# A tapped membrane and its wake

**Problem.** A silicon nitride membrane spans a square window of side $L=$ 2 mm in vacuum and is clamped at the edges. Model it as a perfectly flexible, undamped sheet with small slopes, an assumed uniform tensile stress $S=$ 1 GPa and an assumed density $\rho_m=$ 3000 kg/m³. At $t=0$ it is flat, and a tap has just given a disc of radius $a=$ 0.05 mm around the centre $O$ the uniform upward velocity $v_0=$ 1 m/s. The rest of the sheet has no velocity. A point $P$ lies $r_P=$ 0.3 mm from $O$, on the line from $O$ to the midpoint of a side.

1. Find the wave speed $c$, and a time before which the edges cannot affect $O$ or $P$.
2. Find the displacement of $O$ at 50, 200 and 2000 ns. Compare it with the same problem in one and three dimensions.
3. Find the displacement of $P$ at 2000 ns.
4. Instead of being tapped, the sheet is released from rest with the shape $f=f_0(1-\rho^2/a^2)$ for $\rho<a$ and $f=0$ outside, where $\rho$ is the distance from $O$ and $f_0=$ 20 nm. Find the displacement of $O$ at 200 ns.

## The speed and the edges

**Student:** You never gave me the thickness. How can I get a wave speed?

**Lecturer:** Call it $h$ and watch it cancel. The tension per unit length is $Sh$, so a patch of area $dA$ feels the transverse force $Sh\,\nabla^2u\,dA$. Its mass is $\rho_m h\,dA$. Newton's law gives

$$\frac{1}{c^2}\,\partial_t^2u-\nabla^2u=0,\qquad c=\sqrt{S/\rho_m}.$$

With the assumed stress and density, $c=$ 577 m/s.

**Student:** Fine, but the sheet has edges. Surely you want to solve this on an infinite plane?

**Lecturer:** I do, for a limited time. Subtract the infinite-plane solution from the clamped one. The difference starts with zero data and is driven by the edge alone. An edge point $q$ stays quiet in the infinite-plane solution until $ct=|q-O|-a$. Influence travels no faster than $c$, so it needs a further $|q-P|/c$ to reach $P$. What is the shortest total path?

**Student:** Every edge point has $|q-O|\ge L/2$ and $|q-P|\ge L/2-r_P$. So nothing from the edge reaches $P$ before

$$t_{\rm edge}=\frac{L-r_P-a}{c},$$

which is 2860 ns. For $O$ the same argument gives $(L-a)/c$, which is later.

**Lecturer:** All the times in the problem are earlier than $t_{\rm edge}$. The infinite plane will do.

## Why start in three dimensions?

**Student:** Then solve the two-dimensional equation. I don't see why your notes begin with three dimensions for a flat sheet.

**Lecturer:** Because the three-dimensional Green's function takes a few lines, and the others follow from it by integration. My convention is

$$\Big(\frac{1}{c^2}\partial_t^2-\nabla^2\Big)G=\delta(t)\,\delta(\mathbf x),\qquad G=0\ \text{for}\ t<0.$$

In three dimensions $G_3$ depends on $R=|\mathbf x|$ and $t$, and $\nabla^2G_3=R^{-1}\partial_R^2(RG_3)$ for $R>0$. So $RG_3$ obeys the one-dimensional wave equation.

**Student:** That has two solutions, $F(t-R/c)$ and $F(t+R/c)$. You can't just drop one.

**Lecturer:** Causality drops it. A nonzero $F(t+R/c)$ would be present at negative times at large enough $R$. That leaves $G_3=F(t-R/c)/R$. To fix $F$, integrate the equation over a ball of radius $\varepsilon$. The time-derivative term vanishes as $\varepsilon\to0$, because $1/R$ is integrable there. The flux term is

$$-4\pi\varepsilon^2\,\partial_R\!\left[\frac{F(t-R/c)}{R}\right]_{R=\varepsilon}\longrightarrow 4\pi F(t).$$

This must equal $\delta(t)$, hence

$$G_3=\frac{\delta(t-R/c)}{4\pi R}.$$

**Student:** That answers a source on the right-hand side. My membrane has no source. It has initial data.

**Lecturer:** Turn the data into a source. Let $u=f$ and $\partial_tu=g$ at $t=0$, and switch the solution on with a step $\theta(t)$. Differentiating twice,

$$\partial_t^2(\theta u)=\theta\,\partial_t^2u+\delta(t)\,g+\delta'(t)\,f.$$

So $\theta u$ solves the wave equation with source $[\delta(t)g+\delta'(t)f]/c^2$. In any dimension, for $t>0$,

$$u(\mathbf x,t)=\frac{1}{c^2}\left[\int G(\mathbf x-\mathbf y,t)\,g(\mathbf y)\,d\mathbf y+\partial_t\!\int G(\mathbf x-\mathbf y,t)\,f(\mathbf y)\,d\mathbf y\right].$$

**Student:** Let me do three dimensions. Write $M_R(g)$ for the mean of $g$ over the sphere of radius $R$ around $\mathbf x$. The angular integral gives $4\pi R^2M_R(g)$, so

$$\frac{1}{c^2}\int_0^\infty\frac{\delta(t-R/c)}{4\pi R}\,4\pi R^2M_R(g)\,dR=\frac{1}{c^2}\,c\,(ct)\,M_{ct}(g)=t\,M_{ct}(g).$$

**Lecturer:** And the displacement term has the same integral with a time derivative in front. That is Kirchhoff's formula:

$$u=\partial_t\big[t\,M_{ct}(f)\big]+t\,M_{ct}(g).$$

Look at what it ignores. The value at $(\mathbf x,t)$ uses $g$, $f$ and the normal derivative of $f$ on the sphere of radius $ct$, and nothing inside it. This is Huygens' principle in its sharp form. If the data occupy a bounded region, the field at $\mathbf x$ returns to zero once the sphere has passed it.

## Descending to the membrane

**Student:** Then the membrane should go quiet too, shouldn't it? A wave equation is a wave equation.

**Lecturer:** Test that. Extend the membrane data to three dimensions by making them independent of a third coordinate $z$. The three-dimensional solution is then independent of $z$ as well, so $\partial_z^2u=0$ and it solves the membrane equation. What Green's function results?

**Student:** The integral of $G_3$ along $z$. With $r$ the distance in the plane and $R=\sqrt{r^2+z^2}$,

$$G_2=\int_{-\infty}^{\infty}\frac{\delta(t-R/c)}{4\pi R}\,dz.$$

The delta function fires at $z=\pm Z$, with $Z=\sqrt{c^2t^2-r^2}$, provided $ct>r$. There the derivative of $R/c$ has magnitude $Z/(cR)$. Each point gives $\frac{1}{4\pi R}\frac{cR}{Z}$, and there are two of them:

$$G_2=\frac{c\,\theta(ct-r)}{2\pi\sqrt{c^2t^2-r^2}}.$$

It doesn't switch off after the front!

**Lecturer:** In the extended problem, a point tap is a whole line of sources. The source at $z=0$ is heard at $t=r/c$, and those at height $\pm z$ are heard later, at $t=\sqrt{r^2+z^2}/c$. The line has no end, so the sound has none either. At fixed $r$, $G_2$ tends to $1/(2\pi t)$ at late times.

**Student:** My membrane has no third dimension, though. Those sources aren't there.

**Lecturer:** Correct, they are a device for finding the solution. The membrane equation has one solution for given data, and the device produces it. Now descend once more, integrating over $y$ with $r^2=x^2+y^2$ and $A^2=c^2t^2-x^2$.

**Student:** Substituting $y=A\sin\vartheta$,

$$G_1=\frac{c}{2\pi}\int_{-A}^{A}\frac{dy}{\sqrt{A^2-y^2}}=\frac{c}{2}\,\theta(ct-|x|).$$

Divided by $c^2$, this is the $\frac{1}{2c}$ kernel in d'Alembert's formula. But how do I know we haven't lost a factor of two on the way?

**Lecturer:** Try $f=0$ and $g=\cos kx$. Separation of variables gives $u=\cos kx\,\sin(kct)/(kc)$. At $x=0$, d'Alembert's kernel gives

$$\frac{1}{2c}\int_{-ct}^{ct}\cos k\xi\,d\xi=\frac{\sin kct}{kc}.$$

Kirchhoff's formula must agree. On a sphere the cosine $\mu$ of the polar angle is uniformly distributed, so

$$t\,M_{ct}(g)=\frac t2\int_{-1}^{1}\cos(kct\mu)\,d\mu=\frac{\sin kct}{kc}.$$

The membrane kernel lies between the two, and its integral over $y$ is the one you have just done.

## The centre after the tap

**Student:** So for the tap I use

$$u(\mathbf x,t)=\frac{1}{2\pi c}\int_{|\mathbf y-\mathbf x|<ct}\frac{g(\mathbf y)\,d^2y}{\sqrt{c^2t^2-|\mathbf y-\mathbf x|^2}}.$$

At $O$, with $g=v_0$ on the disc, polar coordinates give

$$u(O,t)=\frac{v_0}{c}\int_0^{\min(a,ct)}\frac{\rho\,d\rho}{\sqrt{c^2t^2-\rho^2}}.$$

For $ct<a$ this is $v_0t$. For $ct>a$ it is

$$u(O,t)=v_0\left(t-\sqrt{t^2-a^2/c^2}\right).$$

**Lecturer:** Check the units.

**Student:** Velocity times time, so a length. The change happens at $a/c=$ 86.6 ns.

**Lecturer:** Now the comparison. Keep $v_0$, $a$ and $c$. In one dimension, excite the interval $|x|<a$. In three, excite a ball of radius $a$.

**Student:** In one dimension, $\frac{1}{2c}\int g\,dx$ gives $v_0t$ until $ct=a$, and then the constant $v_0a/c$. In three, $t\,M_{ct}(g)$ gives $v_0t$ and then zero.

| $t$ (ns) | 1D (nm) | membrane (nm) | 3D (nm) |
|---|---|---|---|
| 50 | 50.0 | 50.0 | 50.0 |
| 200 | 86.6 | 19.7 | 0 |
| 2000 | 86.6 | 1.88 | 0 |

The first row is the same across. Is that a coincidence?

**Lecturer:** No. While $ct<a$, the centre has received signals from inside the excited region alone, where the velocity is uniform. It cannot yet tell a disc from an interval or a ball. The dimension shows once the boundary of the region has been heard.

**Student:** And the membrane sits between "stays up" and "returns to zero". Where is the $1/t$ in my square root?

**Lecturer:** Multiply and divide by the sum:

$$u(O,t)=\frac{v_0a^2/c^2}{t+\sqrt{t^2-a^2/c^2}}\longrightarrow\frac{v_0a^2}{2c^2t}\qquad(t\to\infty).$$

At 2000 ns the limiting form gives 1.88 nm, within a part in a thousand of the full expression. This limit belongs to the infinite sheet. In the window we may use the formula until the edge is heard.

Time $t$ is varied in the plot, over a range later than $a/c$, with $v_0=$ 1 m/s, $a=$ 0.05 mm and $c=$ 577 m/s held fixed, and both axes are logarithmic. The one-dimensional displacement of $O$ stays constant, while that of the membrane falls and merges from above with the limiting form $v_0a^2/(2c^2t)$.

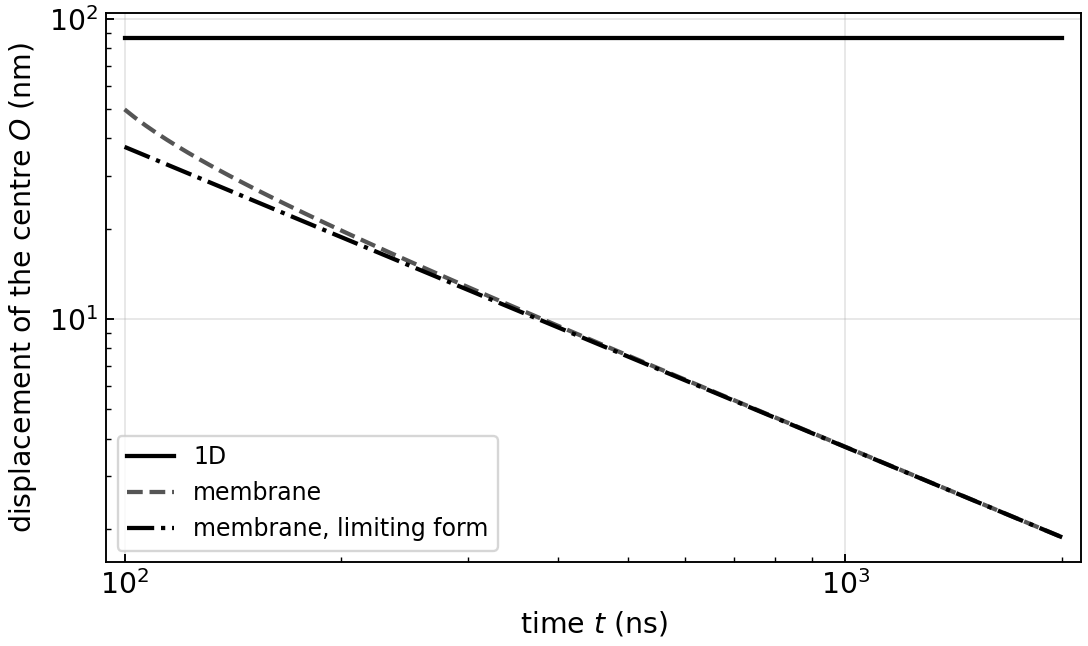

## The point off centre

**Student:** For $P$ the integral has no circular symmetry. Do I have to do it numerically?

**Lecturer:** Bracket it first. When does $P$ begin to move, and when has it heard the whole disc?

**Student:** It begins at $(r_P-a)/c=$ 433 ns. It has heard everything by $(r_P+a)/c=$ 606 ns. With a ball in three dimensions, that second time would be the end of the motion.

**Lecturer:** Here it is the start of the pure wake. From then on, the whole disc lies inside the circle of radius $ct$ around $P$, and every distance in the integral is between $r_P-a$ and $r_P+a$. The kernel grows with distance and the disc has area $\pi a^2$, so

$$\frac{v_0a^2}{2c\sqrt{c^2t^2-(r_P-a)^2}}<u(P,t)<\frac{v_0a^2}{2c\sqrt{c^2t^2-(r_P+a)^2}}.$$

**Student:** At 2000 ns that puts $u(P)$ between 1.921 and 1.968 nm. That can't be right. The centre is at 1.876 nm, and I tapped the centre. How can $P$ be higher?

**Lecturer:** Do the area integral numerically, and you get 1.943 nm, inside your bracket. Now look at the kernel again. At fixed $t$ it increases towards the front $r=ct$. Seen from $P$, every point of the disc is at least $r_P-a$ away. Seen from $O$, none is farther than $a$.

**Student:** And $r_P-a$ is larger than $a$ here. So every tapped patch contributes more at $P$ than at $O$. The wake is a shallow dish with its low point at the tap?

**Lecturer:** Your comparison proves that $P$ is above $O$, so keep the claim to that. As $t$ grows on the infinite sheet, both bounds approach $v_0a^2/(2c^2t)$, the same limit as at the centre. The difference fades relative to the displacement itself.

## Released instead of tapped

**Student:** For part 4 I'd guess the same $1/t$ wake, with $f$ in place of $g$.

**Lecturer:** You have forgotten the time derivative. Put $T=ct$. Then $u(O,t)=f_0\,dW/dT$, where

$$W(T)=\int_0^{\min(a,T)}\frac{\rho\,(1-\rho^2/a^2)}{\sqrt{T^2-\rho^2}}\,d\rho.$$

Substitute $s=\sqrt{T^2-\rho^2}$.

**Student:** The integrand becomes $1-(T^2-s^2)/a^2$. For $T<a$, $s$ runs from 0 to $T$:

$$W=T-\frac{2T^3}{3a^2},\qquad u(O,t)=f_0\left(1-\frac{2T^2}{a^2}\right).$$

For $T>a$ the lower limit is $\Sigma=\sqrt{T^2-a^2}$, and using $1-T^2/a^2=-\Sigma^2/a^2$,

$$W=\frac{1}{a^2}\left(\frac{T^3}{3}-\Sigma^2T+\frac{2\Sigma^3}{3}\right).$$

**Lecturer:** Differentiate, with $d\Sigma/dT=T/\Sigma$.

**Student:** That gives $(T^2-2T^2-\Sigma^2+2\Sigma T)/a^2$, which is minus a perfect square:

$$u(O,t)=-f_0\,\frac{(T-\Sigma)^2}{a^2}\qquad(T>a).$$

At 200 ns it equals −1.04 nm. Negative? I lifted the sheet, and it comes back from below?

**Lecturer:** Check the join. At $T=a$ your first formula gives $-f_0$, and so does the second, since $\Sigma=0$ there. The centre passes through zero at $T=a/\sqrt2$, reaches $-f_0$ at $T=a$, and then rises towards zero without crossing it.

**Student:** And since $T-\Sigma=a^2/(T+\Sigma)$, the late form is $-f_0a^2/(4c^2t^2)$. So the time derivative turned a positive $1/t$ wake into a negative $1/t^2$ one.

**Lecturer:** Yes. Now release the same profile in one dimension.

**Student:** The derivative of the step in $G_1$ gives two delta functions, so $u=\tfrac12[f(x+ct)+f(x-ct)]$. At the centre that vanishes once $ct>a$. Then one dimension has no wake after a release, but a permanent offset after a tap?

**Lecturer:** Right. In three dimensions the centre is at zero after $ct=a$ for either kind of data. On the membrane, both the tap and the release leave a wake.